Load power of an electromagnetic harvester with coil resistance

Result

A magnet of mass m moves on a spring past a coil of resistance Rc, and the coil feeds a load. When the frame is shaken at resonance with acceleration amplitude A, the largest mean power the load can receive is

Pmax = (m·A)²/(8c) · G²/(G² + c·Rc),

and a load resistor reaches it at

RL = Rc + G²/c.

Here c is the mechanical damping coefficient and G is the transduction factor. Two derivations follow, one by solving for the motion and one by an energy balance.

Model and conventions

The coil is fixed to the frame. The displacement z of the magnet is measured relative to the coil from its rest position, and v = dz/dt. All amplitudes are peak values, and ⟨…⟩ is the mean over one drive period 2π/ω.

The frame has the prescribed acceleration −A·cos ωt. In the frame of the coil, the magnet therefore feels the inertial force F·cos ωt with F = m·A.

The coil voltage induced by the motion is G·v, with G constant. The current i is counted positive in the direction this voltage drives it, and the magnetic force on the magnet is then −G·i. The same G appears in both places because the mechanical power removed, G·i·v, equals the electrical power generated. Its unit is N/A, which is the same as V·s/m.

With spring constant k, the equation of motion is

(1) m·dv/dt + c·v + k·z + G·i = F·cos ωt.

With the coil inductance set to zero and u the voltage across the load, the circuit equation is

(2) G·v = Rc·i + u.

Resonance means ω² = k/m. The quantities m, c, k, G and Rc are positive. One abbreviation serves both derivations:

(3) Rs = Rc + G²/c.

Derivation 1: solve for the motion, then vary the resistor

Let the load be a resistor, u = RL·i. Equation (2) gives i = G·v/(Rc + RL). Put into (1), the magnetic force becomes an additional viscous damping:

m·dv/dt + [c + G²/(Rc + RL)]·v + k·z = F·cos ωt.

Because the total damping is positive, transients decay and a steady oscillation remains. Try v = v₀·cos ωt, so that z = (v₀/ω)·sin ωt. The inertia and spring terms add up to

(−m·ω + k/ω)·v₀·sin ωt = 0,

since k = m·ω². The damping terms alone balance the drive, which fixes

v₀ = F/[c + G²/(Rc + RL)] = F·(Rc + RL)/[c·(Rc + RL) + G²].

By (3), the last denominator equals c·(RL + Rs). The current amplitude is therefore

i₀ = G·v₀/(Rc + RL) = F·G/[c·(RL + Rs)].

The mean of cos² over a period is 1/2, so the load power is

(4) P = ½·RL·i₀² = F²·G²·RL/[2c²·(RL + Rs)²].

Now vary RL with everything else fixed:

dP/dRL = F²·G²·(Rs − RL)/[2c²·(RL + Rs)³].

The slope is positive for RL < Rs and negative for RL > Rs. The power thus has its global maximum at RL = Rs, which is the stated load. Inserting RL = Rs in (4) gives

Pmax = F²·G²/(8c²·Rs).

Since c·Rs = c·Rc + G² and F = m·A, this is the stated power.

Derivation 2: energy balance and a completed square

This time the load law is left open. The load may draw any current that has the period of the drive, and the motion is taken in its periodic state. The question becomes which current extracts the most power.

Step 1: balance the power. Multiply (1) by v. The inertia and spring terms become the time derivative of the stored energy ½m·v² + ½k·z², whose mean over a period is zero. This leaves

⟨F·cos ωt·v⟩ = c·⟨v²⟩ + G·⟨v·i⟩.

Multiply (2) by i and average, with P = ⟨u·i⟩:

G·⟨v·i⟩ = Rc·⟨i²⟩ + P.

Together these give

(5) P = ⟨F·cos ωt·v⟩ − c·⟨v²⟩ − Rc·⟨i²⟩.

Step 2: separate the drive frequency from the rest. Write

i = I₁·cos ωt + I₂·sin ωt + i′,
v = V₁·cos ωt + V₂·sin ωt + v′,

where i′ and v′ contain the other Fourier components. At the drive frequency, inertia and spring cancel in (1), so its cosine and sine parts read

c·V₁ + G·I₁ = F and c·V₂ + G·I₂ = 0.

Products of different Fourier components average to zero. Equation (5) becomes

P = ½F·V₁ − ½c·(V₁² + V₂²) − ½Rc·(I₁² + I₂²) − H,

with H = c·⟨v′²⟩ + Rc·⟨i′²⟩ ≥ 0.

Step 3: eliminate the velocities. Use F − c·V₁ = G·I₁ in the first two terms:

½V₁·(F − c·V₁) = ½V₁·G·I₁ = ½(F·G/c)·I₁ − ½(G²/c)·I₁².

Also, −½c·V₂² = −½(G²/c)·I₂². Collecting terms with (3),

P = ½(F·G/c)·I₁ − ½Rs·(I₁² + I₂²) − H.

Step 4: complete the square. With I* = F·G/(2c·Rs),

(6) P = F²·G²/(8c²·Rs) − ½Rs·[(I₁ − I*)² + I₂²] − H.

Everything after the first term is zero or negative. The first term is therefore an upper bound, and it equals the stated Pmax. Equality requires I₁ = I*, I₂ = 0 and H = 0, so the best current is i = I*·cos ωt.

Step 5: find a load that draws this current. The velocity is then v = [(F − G·I*)/c]·cos ωt, and (2) gives the load voltage

u = [F·G/c − (G²/c + Rc)·I*]·cos ωt = (2Rs·I* − Rs·I*)·cos ωt = Rs·i.

A resistor RL = Rs has exactly this relation between voltage and current. The bound is reached, at the same load as in derivation 1.

A worked model

Take a model harvester with a planar copper coil and a NdFeB magnet, driven at 100 Hz with A = 1 m/s². The remaining parameters are assumed: m = 1 g, c = 0.01 kg/s, G = 0.2 N/A and Rc = 10 Ω. The results belong to this model.

• Spring constant for resonance: k = m·ω² = 395 N/m.
• Best load: RL = 14 Ω.
• Coupling factor: χ = G²/(G² + c·Rc) = 0.286.
• Maximum load power: Pmax = 3.57 µW.

The power budget at the best load follows from the amplitudes in derivation 2:

• supplied by the shaking frame, ½F·V₁: 42.9 µW
• lost in mechanical damping, ½c·V₁²: 36.7 µW
• lost in the coil, ½Rc·I*²: 2.55 µW
• delivered to the load: 3.57 µW

Matching the load to the coil resistance alone omits the term G²/c. Dividing (4) by Pmax shows the cost of any choice of resistor:

P/Pmax = 4·RL·Rs/(RL + Rs)².

For RL = Rc this ratio is 0.972, and the load receives 3.47 µW.

RL is varied in the figure, which shows the load power (4) at resonance for fixed A = 1 m/s², m = 1 g, c = 0.01 kg/s, G = 0.2 N/A and Rc = 10 Ω. The maximum at RL = Rs = 14 Ω is broad, so the choice RL = Rc lies only slightly below it, while much smaller or larger resistors lose a large part of the power.

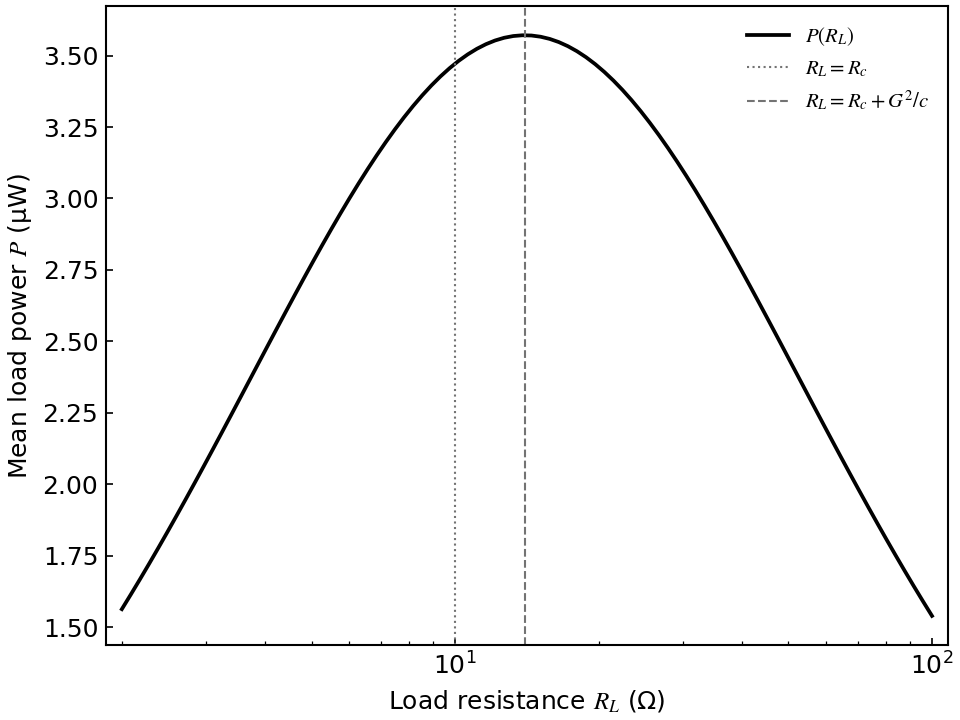

The displacement amplitude at the best load is V₁/ω = 0.136 mm. The constant G of the model must therefore hold over this distance on either side of the rest position.

What each route assumes

Both routes assume:

• a linear spring, viscous damping and a constant G;
• a frame acceleration that is sinusoidal and unaffected by the harvester;
• a drive at ω² = k/m, in the periodic state.

Derivation 1 also assumes that the load is a resistor and that the coil inductance is zero. In return it gives the power for every RL, equation (4).

Derivation 2 assumes that the load current has the period of the drive. It needs no resistor, so its bound also covers reactive and switched loads that draw such a current. None of them can receive more than Pmax under the shared premises.

The bound also survives a constant coil inductance L. The added voltage L·di/dt in (2) contributes L·⟨i·di/dt⟩ = 0 to the power balance, so (6) is unchanged. What changes is the load that reaches the bound: its voltage must be u = Rs·i − L·di/dt. A resistor Rs in series with a capacitor C satisfies this at the drive frequency if ω²·L·C = 1. A resistor alone then stays below Pmax, because its voltage has no part proportional to di/dt.